# Appendix: Mobility transverse to charged dislocations — limits and scaling

## Model and conventions

Straight parallel lines cross a bulk n-type semiconductor at random, uncorrelated positions, with $N$ lines per unit area. Each carries a uniform negative charge of magnitude $\rho$ per unit length. SI units are used, $e>0$ is the elementary charge and $\varepsilon$ the static permittivity, relative value times $\varepsilon_0$. The band is parabolic and isotropic with mass $m$, and $\varepsilon$ is isotropic too. Linear screening with length $\lambda$ gives an electron at distance $r$ from a line the potential energy

$$U(r)=\frac{e\rho}{2\pi\varepsilon}K_0(r/\lambda),\qquad \tilde U(q)=\int U\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r=\frac{e\rho\lambda^2}{\varepsilon(1+q^2\lambda^2)} .$$

A uniform line conserves the wavevector component along itself. Elastic scattering therefore also conserves the magnitude $k$ of the component perpendicular to the lines, and turns it through an angle $\theta$ with $q^2=2k^2(1-\cos\theta)$. Below, $1/\tau$ is the relaxation rate of the perpendicular momentum, in which each event carries the weight $1-\cos\theta$.

## Dimensional analysis

The rate can depend on $N,\lambda,k,m,\hbar$ and the energy $e\rho/\varepsilon$. Three mechanical dimensions leave four groups:

$$\frac{m}{\hbar N\tau},\qquad u=\frac{m e\rho\lambda^2}{\varepsilon\hbar^2},\qquad k\lambda,\qquad N\lambda^2 .$$

Independent lines make the rate linear in $N$, which removes $N\lambda^2$. The Born approximation makes it quadratic in the potential. Hence

$$\frac1\tau=\frac{\hbar N}{m}\,u^2 f(k\lambda),$$

and the function $f$ is all that remains to be found.

## The scattering function

The golden rule, with the two-dimensional density of final states, gives

$$\frac1\tau=\frac{Nm}{2\pi\hbar^3}\int_0^{2\pi}(1-\cos\theta)\,|\tilde U(q)|^2\,d\theta .$$

Put $a=2k^2\lambda^2$. The standard integral

$$\int_0^{2\pi}\frac{d\theta}{1+a(1-\cos\theta)}=\frac{2\pi}{\sqrt{1+2a}}$$

yields, after differentiation with respect to $a$ and a change of sign,

$$\int_0^{2\pi}\frac{1-\cos\theta}{[1+a(1-\cos\theta)]^2}\,d\theta=\frac{2\pi}{(1+2a)^{3/2}} .$$

Therefore

$$\boxed{\frac1\tau=\frac{N m e^2\rho^2\lambda^4}{\hbar^3\varepsilon^2}\,\bigl(1+4k^2\lambda^2\bigr)^{-3/2}}$$

and $f(y)=(1+4y^2)^{-3/2}$.

## Small and large $k\lambda$

The binomial series gives the two regimes with their leading corrections:

$$\frac1\tau=\frac{Nme^2\rho^2\lambda^4}{\hbar^3\varepsilon^2}\bigl[1-6k^2\lambda^2+\dots\bigr]\qquad(k\lambda\ll1),$$

$$\frac1\tau=\frac{Nme^2\rho^2\lambda}{8\hbar^3\varepsilon^2k^3}\Bigl[1-\frac{3}{8k^2\lambda^2}+\dots\Bigr]\qquad(k\lambda\gg1).$$

At fixed $k$ the rate grows as $\lambda^4$ for short screening lengths and as $\lambda$ for long ones. The leading terms meet at $k=1/(2\lambda)$, where the full rate is $2^{-3/2}$ of either. The corresponding perpendicular energy is

$$E_\times=\frac{\hbar^2}{8m\lambda^2}.$$

## Thermal average

Let the electrons be nondegenerate and the field weak and perpendicular to the lines. The linearised Boltzmann equation then gives $\mu_\perp=(e/k_BT)\langle v_x^2\tau\rangle$, where $x$ labels the field direction in $v_x$. At fixed perpendicular energy $E_\perp$ the angular mean of $v_x^2$ is $E_\perp/m$. The scaled energy $w=E_\perp/k_BT$ has the distribution $e^{-w}dw$, so

$$\mu_\perp=\frac{e\tau_0}{m}F(b),\qquad F(b)=\int_0^\infty w\,e^{-w}(1+bw)^{3/2}dw,$$

$$\tau_0=\frac{\hbar^3\varepsilon^2}{Nme^2\rho^2\lambda^4},\qquad b=\frac{8mk_BT\lambda^2}{\hbar^2}=\frac{k_BT}{E_\times}.$$

Expanding the power under the integral and using $\int_0^\infty w^{p}e^{-w}dw=\Gamma(p+1)$ gives

$$F=1+3b+O(b^2)\quad(b\ll1),$$

$$F=\frac{15\sqrt\pi}{8}\,b^{3/2}\Bigl[1+\frac{3}{5b}+O(b^{-2})\Bigr]\quad(b\gg1).$$

The leading terms meet at $b_\times=(8/15\sqrt\pi)^{2/3}=$ 0.449, where the integral itself is $F=$ 2.72.

The full integral lies above both leading terms at every $b$ and bends gradually from one to the other around $b_\times$. The plot shows $F$, the mobility in units of $e\tau_0/m$, against $b$, which is its only parameter. With $\lambda$ and the other material parameters held fixed, $\tau_0$ is constant and $b\propto T$, so the same curve gives the temperature dependence of $\mu_\perp$.

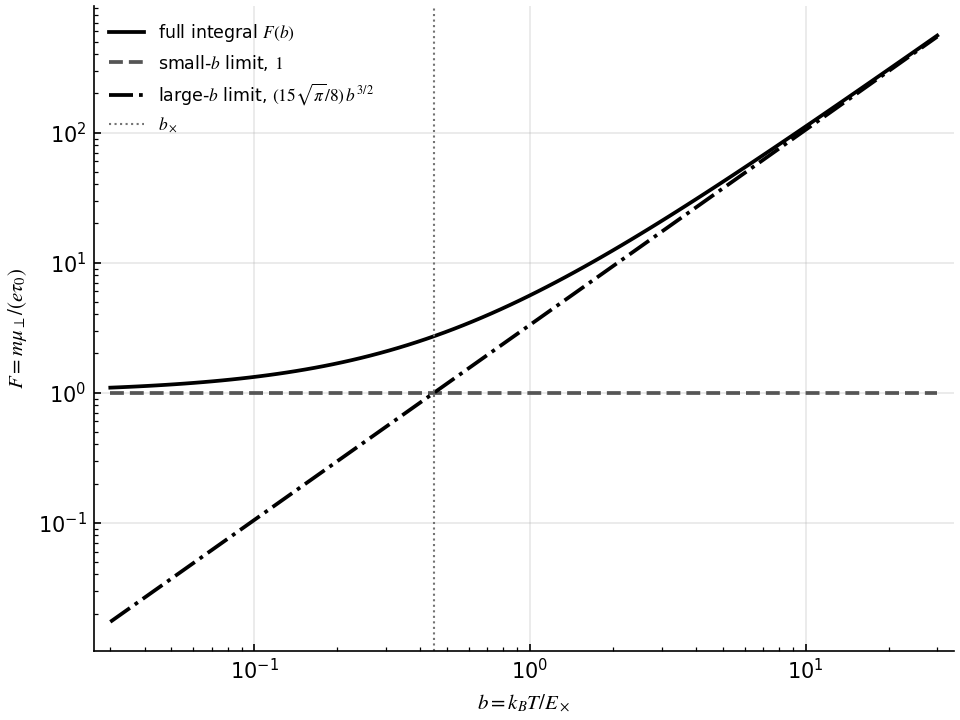

For $b\gg1$ the powers of $\hbar$ cancel from the leading term:

$$\mu_\perp=\frac{30\sqrt{2\pi}\,\varepsilon^2(k_BT)^{3/2}}{N\sqrt m\,e\rho^2\lambda}\Bigl[1+\frac{3}{5b}+\dots\Bigr].$$

## Screening by the free electrons

If nondegenerate free electrons of density $n$ screen alone, with the donors fixed, then $\lambda^2=\varepsilon k_BT/(e^2n)$. This makes

$$b=\frac{8m\varepsilon(k_BT)^2}{\hbar^2e^2n},$$

and the two limits become

$$\mu_\perp=\frac{\hbar^3e^3n^2}{Nm^2\rho^2(k_BT)^2}\,[1+3b+\dots]\quad(b\ll1),$$

$$\mu_\perp=\frac{30\sqrt{2\pi}\,\varepsilon^{3/2}k_BT\,n^{1/2}}{N\sqrt m\,\rho^2}\Bigl[1+\frac{3}{5b}+\dots\Bigr]\quad(b\gg1).$$

The leading powers of $\mu_\perp$ follow, with all parameters not named held fixed:

| Parameter varied | Held fixed | $b\ll1$ | $b\gg1$ |
|---|---|---|---|
| $\lambda$ | $T$ | $\lambda^{-4}$ | $\lambda^{-1}$ |
| $T$ | $\lambda$ | $T^0$ | $T^{3/2}$ |
| $T$ | $n$ | $T^{-2}$ | $T$ |
| $n$ | $T$ | $n^2$ | $n^{1/2}$ |
| $\varepsilon$ | $\lambda$ | $\varepsilon^2$ | $\varepsilon^2$ |
| $\varepsilon$ | $n$ | $\varepsilon^0$ | $\varepsilon^{3/2}$ |
| $m$ | $\lambda$ or $n$ | $m^{-2}$ | $m^{-1/2}$ |
| $N$ | $\lambda$ or $n$ | $N^{-1}$ | $N^{-1}$ |
| $\rho$ | $\lambda$ or $n$ | $\rho^{-2}$ | $\rho^{-2}$ |

In the rows with $n$ held fixed, and in the row where $n$ varies, $\lambda$ follows the free-electron expression. For $b\gg1$ the correction shifts the local temperature exponent at fixed $n$ to

$$\frac{d\ln\mu_\perp}{d\ln T}=1-\frac{6}{5b}+\dots$$

## Small and large line charge

Two premises bound $\rho$ from above. Linear screening by the electrons requires $U\ll k_BT$, which is governed by

$$g=\frac{e\rho}{2\pi\varepsilon k_BT},\qquad \frac{U}{k_BT}=g\,K_0(r/\lambda).$$

The Born approximation requires a small first-order correction to the incident wave. At the line, relative to an incident wave of unit amplitude, this correction is

$$\psi_1(0)=-\frac{2m}{\hbar^2}\int\frac{d^2q}{(2\pi)^2}\,\frac{\tilde U(q)}{q^2+2\mathbf k\cdot\mathbf q-i0}.$$

The angular integral of the inverse denominator is $2\pi/(q\sqrt{q^2-4k^2})$ for $q>2k$ and $2\pi i/(q\sqrt{4k^2-q^2})$ for $q<2k$. The remaining radial integrals are elementary and give

$$\psi_1(0)=-\frac{u}{\pi\sqrt{1+4k^2\lambda^2}}\Bigl[\operatorname{arsinh}\frac{1}{2k\lambda}+\frac{i\pi}{2}\Bigr].$$

Let $\eta=|\psi_1(0)|$. It falls as $k$ rises, with the limits

$$\eta\simeq\frac u\pi\ln\frac1{k\lambda}\quad(k\lambda\ll1),\qquad \eta\simeq\frac{u}{4k\lambda}\quad(k\lambda\gg1).$$

The logarithm qualifies the constant low-$k$ rate: it requires $k\lambda\ll1$ together with $(u/\pi)\ln(1/k\lambda)\ll1$. At fixed $u$ the second condition fails as $k\to0$.

The two strengths are linked by $u=\pi gb/4$. At $E_\perp=k_BT$, where $4k^2\lambda^2=b$, the large-$b$ limit is $\eta\simeq\pi g\sqrt b/8$. For $\sqrt b\gg8/\pi$ the Born condition at this energy is thus the stricter of the two.

## Numbers for a model n-type nitride

The model has $n=$ 10¹⁶ cm$^{-3}$ and $N=$ 10⁸ cm$^{-2}$ at 300 K. Its effective mass is assumed to be 0.2 free-electron masses and its isotropic relative permittivity is assumed to be 10. The line charge is written $\rho=e\nu$, with an assumed $\nu=$ 0.001 nm$^{-1}$. This $\nu$ measures a continuous net charge and is not an inverse spacing of point charges.

| Quantity | Value |
|---|---|
| Screening length $\lambda$ | 37.8 nm |
| Crossover energy $E_\times$ | 0.0333 meV |
| $b=k_BT/E_\times$ | 776 |
| $k\lambda$ at $E_\perp=k_BT$ | 13.9 |
| Leading relative correction $3/(5b)$ | 7.74 × 10⁻⁴ |
| Line overlap $N\lambda^2$ | 0.00143 |
| Degeneracy $n/N_c$ | 0.00446 |
| Screening strength $g$ | 0.0111 |
| $\eta$ at $E_\perp=k_BT$ | 0.122 |
| $\mu_\perp$ from the lines alone | 2.37 × 10¹⁰ cm$^2$ V$^{-1}$ s$^{-1}$ |

Here $N_c=2(mk_BT/2\pi\hbar^2)^{3/2}$. The model lies in the regime $b\gg1$, and its local temperature exponent at fixed $n$ is 0.9985. The mobility is the value that line scattering alone would set, with every other scattering process left out.

The premises can be checked on the same numbers. At $r=\lambda/1000$ the potential energy is 0.0782 $k_BT$, and it falls further out. For $w>1/50$ the correction $\eta$ stays below 1. The interval $w<1/50$ supplies a fraction 1.1 × 10⁻⁷ of the integral $F$.

**Where the crossovers lie.** At 300 K, $b=b_\times$ would need $n=$ 1.73 × 10¹⁹ cm$^{-3}$, which exceeds $N_c=$ 2.24 × 10¹⁸ cm$^{-3}$. At the given $n$ it would need 7.22 K, where $N_c$ has dropped to 8.38 × 10¹⁵ cm$^{-3}$, below $n$. On both paths the nondegenerate premise is lost before the crossover is reached, so the free-electron form of the small-$b$ limit does not apply there.

**Stronger lines.** At $E_\perp=k_BT$, $\eta$ reaches 1 at $\nu=$ 0.00821 nm$^{-1}$, while $g$ reaches 1 at the larger value $\nu=$ 0.0898 nm$^{-1}$. For an assumed stronger charge of $\nu=$ 1 nm$^{-1}$ the formula returns 2.37 × 10⁴ cm$^2$ V$^{-1}$ s$^{-1}$, but with $g=$ 11.1 and $\eta=$ 122. Both premises then fail, and that figure is a formal continuation of the $\rho^{-2}$ law rather than a mobility derived for the model.